# How do rotations tie cubic force constants to harmonic ones?

**Question.** I expand the potential energy of a crystal in atomic displacements. Moving or turning the whole crystal must cost nothing, so the third-order force constants cannot be independent of the second-order ones. What are the relations, and can a purely harmonic potential satisfy them? I would like to see every step, and then numbers for the Keating model of silicon.

## Answer

### Premises and notation

Let $V$ be a smooth function of the positions $r(k)$ of all atoms, with no external field. It is unchanged when all atoms are translated together or rotated together. Indices $a,b,c,d$ are Cartesian, and $i,j,k$ label atoms. Write $V_a(i)=\partial V/\partial r_a(i)$, and likewise $V_{ab}(i,j)$ and $V_{abc}(i,j,k)$. The force constants $\Phi$ are these derivatives at the reference positions $r(k)=x(k)$, so that with $r=x+u$

$$V=V_0+\sum\Phi_a(i)u_a(i)+\tfrac12\sum\Phi_{ab}(i,j)u_a(i)u_b(j)+\tfrac16\sum\Phi_{abc}(i,j,k)u_a(i)u_b(j)u_c(k)+\dots$$

Take a finite cluster first. The relations carry over to an infinite crystal if $V$ is a sum of terms that are each invariant and involve finitely many atoms, with finitely many terms containing any given atom. One then adds the relations of the terms that contain both $i$ and $j$.

### Translation

Shifting every atom by $t$ along axis $c$ leaves $V$ unchanged. The derivative at $t=0$ gives $\sum_k V_c(k)=0$ at every configuration. Differentiating with respect to $r_a(i)$ and $r_b(j)$, then setting $r=x$, gives

$$\sum_k\Phi_{abc}(i,j,k)=0 .$$

### Rotation

For $c\neq d$, rotate all atoms by a small angle $\theta$, so that $r_c\to r_c+\theta r_d$ and $r_d\to r_d-\theta r_c$ to first order. Invariance requires, at every configuration,

$$\sum_k\left[r_d(k)V_c(k)-r_c(k)V_d(k)\right]=0. \tag{1}$$

Differentiate once with respect to $r_a(i)$ and set $r=x$:

$$\sum_j\left[\Phi_{ac}(i,j)x_d(j)-\Phi_{ad}(i,j)x_c(j)\right]+\delta_{ad}\Phi_c(i)-\delta_{ac}\Phi_d(i)=0. \tag{2}$$

For the cubic constants, differentiate (1) with respect to both $r_a(i)$ and $r_b(j)$. By the product rule the first term becomes

$$\sum_k r_d(k)V_{abc}(i,j,k)+\delta_{ad}V_{cb}(i,j)+\delta_{bd}V_{ac}(i,j).$$

The second term is the same expression with $c$ and $d$ exchanged. Subtracting and setting $r=x$ gives

$$\boxed{\sum_k\left[\Phi_{abc}(i,j,k)x_d(k)-\Phi_{abd}(i,j,k)x_c(k)\right]=\delta_{ac}\Phi_{db}(i,j)+\delta_{bc}\Phi_{ad}(i,j)-\delta_{ad}\Phi_{cb}(i,j)-\delta_{bd}\Phi_{ac}(i,j)} \tag{3}$$

Equivalently, $\sum_k\Phi_{abc}(i,j,k)x_d(k)-\delta_{ac}\Phi_{db}(i,j)-\delta_{bc}\Phi_{ad}(i,j)$ is symmetric under exchange of $c$ and $d$. The translation rule makes the left side of (3) independent of the origin. No assumption about vanishing forces was used.

### Can $V$ be purely harmonic?

Take a finite cluster with $\Phi_a(i)=0$ and suppose all cubic constants vanish. The right side of (3) must then vanish.

- With $a=c$ and $b,c,d$ all different, it gives $\Phi_{db}(i,j)=0$.
- With $a=c$ and $b=d\neq c$, it gives $\Phi_{dd}(i,j)=\Phi_{cc}(i,j)$.

Hence $\Phi_{ab}(i,j)=\varphi(i,j)\,\delta_{ab}$. Inserting this in (2) with $a=c\neq d$ gives $\sum_j\varphi(i,j)x_d(j)=0$ for every $i$ and $d$.

Now deform the cluster homogeneously, $u(i)=E\,x(i)$ with any matrix $E$. The harmonic energy is

$$\tfrac12\sum_i u(i)\cdot E\sum_j\varphi(i,j)x(j)=0.$$

So a purely harmonic, rotationally invariant potential offers no resistance to any homogeneous deformation. Conversely, **a purely harmonic potential that resists some homogeneous deformation is not rotationally invariant.**

The qualification is needed. For three equally spaced collinear atoms, $V=\tfrac K2|r(1)-2r(2)+r(3)|^2$ is invariant, and it is quadratic in $u$ because $x(1)-2x(2)+x(3)=0$.

### The Keating model

Let the cubic cell edge be $L=4s$. Atom 0 sits at the origin, with neighbours at

$$b_1=s(1,1,1),\quad b_2=s(1,-1,-1),\quad b_3=s(-1,1,-1),\quad b_4=s(-1,-1,1).$$

With $\alpha,\beta>0$, the model energy is

$$V=\frac{\alpha}{8s^2}\sum_{\text{bonds}}(r^2-3s^2)^2+\frac{\beta}{8s^2}\sum_{\text{angles}}(A\cdot B+s^2)^2 .$$

Here $r$ is a bond vector, and $A,B$ are two bond vectors leaving the same atom. Each bond and each angle is counted once. Every term depends on scalar products of position differences, so every term is invariant.

**Second derivatives.** Consider atoms 0 and 1, with atom 1 at $b_1$. They share one bond, three angles centred on 0 and three centred on 1. With $r=r(1)-r(0)$, the bond contributes to $V_{ab}(0,1)$

$$-\frac{\alpha}{s^2}r_ar_b-\frac{\alpha}{2s^2}(r^2-3s^2)\delta_{ab}.$$

An angle centred on 0, with $A=r(1)-r(0)$, contributes

$$-\frac{\beta}{4s^2}\left[(A+B)_aB_b+(A\cdot B+s^2)\delta_{ab}\right].$$

For an angle centred on 1, $A=r(0)-r(1)$ and the indices in the first product are exchanged.

At the reference positions the second part of each expression vanishes. From $\sum_{j=2}^4 b_j=-b_1$ and $\sum_{j=2}^4(b_j)_a(b_j)_b=s^2(4\delta_{ab}-1)$, the products $(A+B)_aB_b$ sum to $s^2(4\delta_{ab}-2)$ at each centre. Therefore

$$\Phi_{ab}(0,1)=-2\beta\,\delta_{ab}-(\alpha-\beta),$$

so $\Phi_{xx}(0,1)=-(\alpha+\beta)$ and $\Phi_{xy}(0,1)=-(\alpha-\beta)$.

**Cubic sums.** Choose $a=b=c=x$ and $d=y$ in (3). The left side is $M_1-M_2$, with

$$M_1=\sum_k\Phi_{xxx}(0,1,k)\,y(k),\qquad M_2=\sum_k\Phi_{xxy}(0,1,k)\,x(k).$$

By the chain rule, $M_1$ is the derivative of $V_{xx}(0,1)$ with respect to $w$ when every atom moves by $u_x(k)=w\,y(k)$. Similarly, $M_2$ belongs to $u_y(k)=w\,x(k)$.

- *Bond.* In both motions $r^2$ changes at the rate $2s^2$. In the first, $r_x^2$ also changes at the rate $2s^2$; in the second it does not change. The contributions are $-3\alpha$ to $M_1$ and $-\alpha$ to $M_2$.
- *Angles.* For $B=b_2,b_3,b_4$ the rates of $A\cdot B$ are $0,0,-2s^2$ in both motions. The rates of $(A+B)_xB_x$ are $-2s^2,-2s^2,0$ in the first motion and zero in the second. Each centre thus contributes $\tfrac32\beta$ to $M_1$ and $\tfrac12\beta$ to $M_2$. The two centres agree because reversing all vectors leaves these products unchanged.

Altogether

$$M_1=-3(\alpha-\beta),\qquad M_2=-(\alpha-\beta),\qquad M_1-M_2=-2(\alpha-\beta)=2\Phi_{xy}(0,1),$$

as (3) demands.

**Link to elastic constants.** Apply normal strains $e_x,e_y,e_z$ along the cube axes. The twofold axes through each atom survive, so no atom feels a force. Since the second-order energy is a sum of squares, zero relative shift of the two sublattices is a minimum. A primitive cell has volume $16s^3$, 4 bonds and 12 angles. The energy density to second order is

$$\frac{1}{8s}\left[\alpha(e_x+e_y+e_z)^2+\beta\left((e_x-e_y-e_z)^2+(e_y-e_z-e_x)^2+(e_z-e_x-e_y)^2\right)\right].$$

Comparing with $\tfrac12C_{11}(e_x^2+e_y^2+e_z^2)+C_{12}(e_xe_y+e_ye_z+e_ze_x)$ gives

$$C_{11}=\frac{\alpha+3\beta}{4s},\quad C_{12}=\frac{\alpha-\beta}{4s}\quad\Longrightarrow\quad \alpha=s(C_{11}+3C_{12}),\quad \beta=s(C_{11}-C_{12}).$$

### Numbers for silicon in this model

Take the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (listed by Oses, 2018), and an assumed cell edge $L$ = 5.43 Å. Then $\alpha$ = 48.5 N/m and $\beta$ = 13.8 N/m.

| Quantity | Value (N/m) |
|---|---|
| $\Phi_{xx}(0,1)$ | −62.3 |
| $\Phi_{xy}(0,1)$ | −34.7 |
| $M_1$ | −104 |
| $M_2$ | −34.7 |
| $M_1-M_2$ | −69.4 |
| $2\Phi_{xy}(0,1)$ | −69.4 |

The last two rows agree, as rotational invariance requires. If the cubic constants were dropped while the harmonic ones were kept, the left side of (3) would be zero and the right side would still be −69.4 N/m. The truncated model would therefore no longer be rotationally invariant.

The energy density of the crystal after a rigid rotation by $\theta$ about the $z$ axis is plotted with and without the truncation, for $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa. In the harmonic model the antisymmetric part of the displacement costs nothing, but the symmetric part acts as a strain $e_x=e_y=\cos\theta-1$, $e_z=0$ and costs $(C_{11}+C_{12})(1-\cos\theta)^2$. This false energy is hardly visible at small angles and then climbs steeply, while the full Keating energy stays at zero.

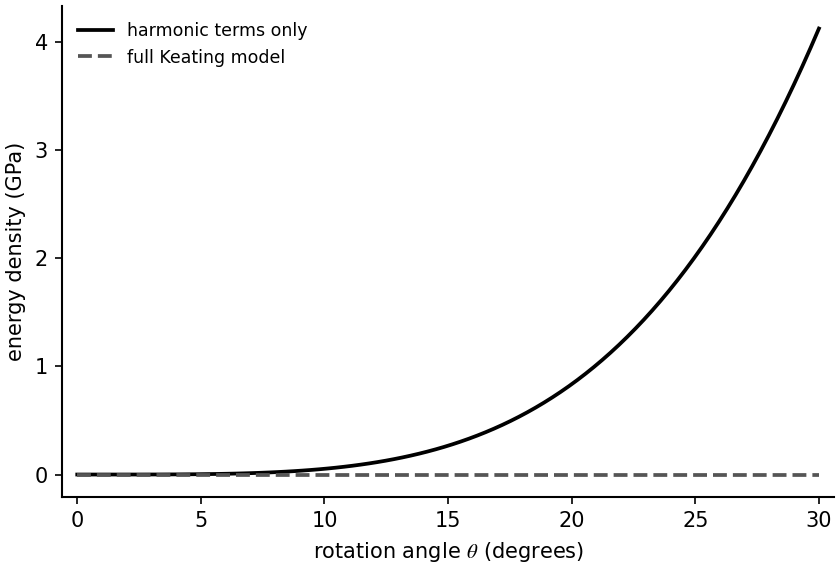

